\section{Response of the thermal decision noise of a DRAM sense latch}

\subsection*{Question}

A model DRAM sense latch operates at 77 K. Each of its two nodes has an assumed capacitance $C=$ 20 fF to ground. Each side has an assumed transconductance $g_m=$ 0.1 mA/V and an assumed channel-noise factor $\gamma=$ 1. Regeneration starts from an assumed mean differential voltage $d_0=$ 2 mV. How do the input-referred noise $\sigma$ and the probability $p$ of a wrong decision respond when one of the following is changed and the other parameters are held?

\begin{enumerate}
\item[(a)] The temperature is raised to 300 K.
\item[(b)] Both node capacitances are raised to 40 fF.
\item[(c)] Both transconductances are raised to 0.2 mA/V.
\item[(d)] The noise factor is raised to 2.
\item[(e)] The two nodes sample the same random precharge voltage instead of independent ones.
\end{enumerate}

\subsection*{The result to be used}

The latch is linear, with constant $g_m$ and no output conductance. With node voltages $v_1,v_2$ measured from the balance point and noise currents $i_1,i_2$ flowing into the nodes,
\begin{equation}
C\dot v_1=-g_m v_2+i_1,\qquad C\dot v_2=-g_m v_1+i_2 .
\end{equation}
Subtraction gives, for $d=v_1-v_2$ and $\tau=C/g_m$,
\begin{equation}
\dot d=\frac{d}{\tau}+\frac{i_1-i_2}{C},\qquad
d(t)=e^{t/\tau}\left[d(0)+\frac1C\int_0^t e^{-s/\tau}\,(i_1-i_2)\,ds\right].
\end{equation}
The decision is the sign of $d(t)$ for $t\to\infty$, which is the sign of the bracket. The integral term is therefore a noise voltage referred to the start of regeneration.

The currents are independent, Gaussian and white, each with one-sided spectral density $4k_BT\gamma g_m$. The autocorrelation of one current is half this density times a delta function, so that of the difference $i_1-i_2$ is $4k_BT\gamma g_m\,\delta(t-t')$. Hence
\begin{equation}
\sigma_L^2=\frac{4k_BT\gamma g_m}{C^2}\int_0^\infty e^{-2s/\tau}\,ds=\frac{2\gamma k_BT}{C}.
\end{equation}

Before $t=0$ each node is in thermal equilibrium with its own precharge resistor. Equipartition, $\tfrac12C\langle v^2\rangle=\tfrac12k_BT$, gives a variance $k_BT/C$ per node. The switches open without adding random charge, and the signal then displaces the difference by $d_0$ without adding noise or changing $C$. The two independent samples contribute $2k_BT/C$ to the variance of $d(0)$. They are independent of the later channel noise, so the variances add:
\begin{equation}
\sigma^2=\frac{2k_BT}{C}\,(1+\gamma),\qquad
p=\frac12\,\mathrm{erfc}\!\left(\frac{d_0}{\sqrt2\,\sigma}\right).
\label{eq:total}
\end{equation}
The second formula is the probability that a Gaussian variable of mean $d_0>0$ and standard deviation $\sigma$ is negative.

\subsection*{Prediction by reasoning}

\textbf{(a) Temperature: noise rises.} Both variances are proportional to $T$, so $\sigma$ grows as $\sqrt T$. A change of $g_m$ with temperature would not alter this, because $g_m$ cancels in $\sigma_L^2$.

\textbf{(b) Capacitance: noise falls.} The variance of the noise charge grows in proportion to $C$, for the precharge and for the latch. Conversion to voltage divides it by $C^2$. Doubling $C$ thus halves $\sigma^2$ and divides $\sigma$ by $\sqrt2$.

\textbf{(c) Transconductance: no change.} Doubling $g_m$ doubles the density of the noise current but halves $\tau$, and with it the time over which the current is weighted. The product $g_m\tau=C$ stays fixed. The latch regenerates faster with the same $\sigma$ and $p$.

\textbf{(d) Noise factor: noise rises, less than in proportion.} The latch part of the variance doubles and the precharge part stays. The variance grows by $(1+2\gamma)/(1+\gamma)=3/2$, and $\sigma$ by $\sqrt{3/2}$.

\textbf{(e) Common precharge voltage: noise falls.} Equal samples cancel in $d(0)$. The variance drops to the fraction $\gamma/(1+\gamma)=1/2$, the same reduction as in (b).

In each case $p$ moves in the same direction as $\sigma$, since $d_0$ is held and $\mathrm{erfc}$ is a decreasing function.

\subsection*{Calculation}

Equation~\eqref{eq:total} gives the values below; in case (e) the factor $1+\gamma$ is replaced by $\gamma$. The reference value of $\sigma$ is $\sigma_0$.

\begin{center}
\begin{tabular}{lccc}
\hline
Case & $\sigma$ (mV) & $\sigma/\sigma_0$ & $p$\\
\hline
Reference & 0.461 & 1 & 7.21 × 10⁻⁶\\
(a) $T$ raised & 0.910 & 1.97 & 0.0140\\
(b) $C$ doubled & 0.326 & 0.707 & 4.29 × 10⁻¹⁰\\
(c) $g_m$ doubled & 0.461 & 1 & 7.21 × 10⁻⁶\\
(d) $\gamma$ doubled & 0.565 & 1.22 & 1.99 × 10⁻⁴\\
(e) common precharge & 0.326 & 0.707 & 4.29 × 10⁻¹⁰\\
\hline
\end{tabular}
\end{center}

In case (c) the time constant falls from 200 ps to 100 ps while the noise stays the same.

The error probability responds more strongly than the noise. In case (a), $\sigma$ grows by a factor of 1.97, whereas $p$ grows by a factor of 1940. Since $p$ depends on the ratio $d_0/\sigma$, its reference value can be restored at 300 K in two ways:
\begin{equation}
d_0'=d_0\sqrt{\frac{T'}{T}}\qquad\text{or}\qquad C'=C\,\frac{T'}{T},
\end{equation}
where $T'$ is the raised temperature. The first requires a signal of 3.95 mV at the original capacitance. The second requires 77.9 fF per node at the original signal, and it lengthens $\tau$ by the factor $T'/T$ if $g_m$ is held.

Temperature is varied from 77 K to 300 K in the figure, which shows $p$ at fixed $d_0=$ 2 mV for the reference latch, for doubled $\gamma$ and for doubled $C$. All three curves rise with $T$, and the one for doubled $\gamma$ lies highest throughout. With doubled $C$ the error probability starts far below its reference value, marked by the horizontal line, and reaches it at 154 K.

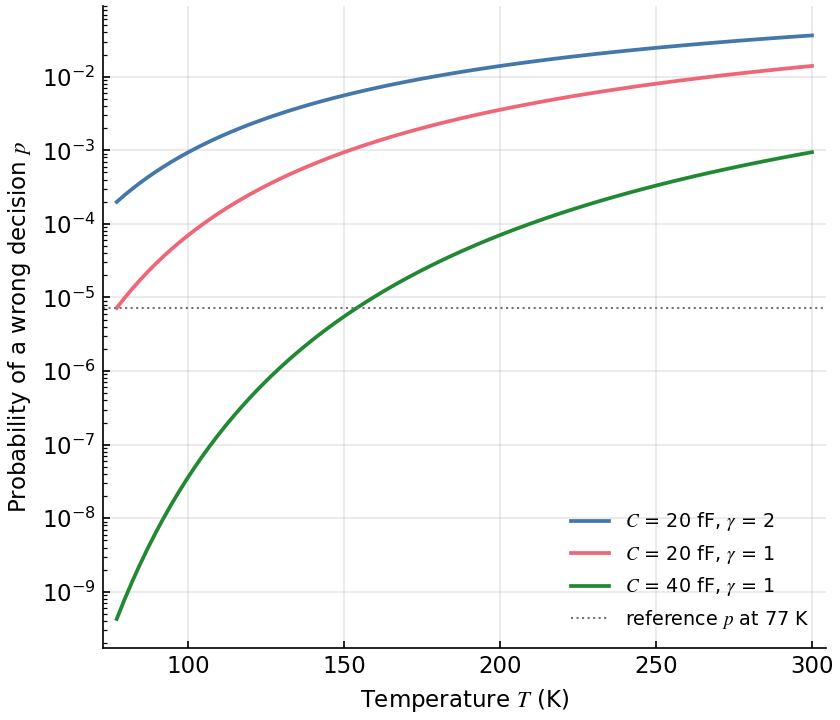

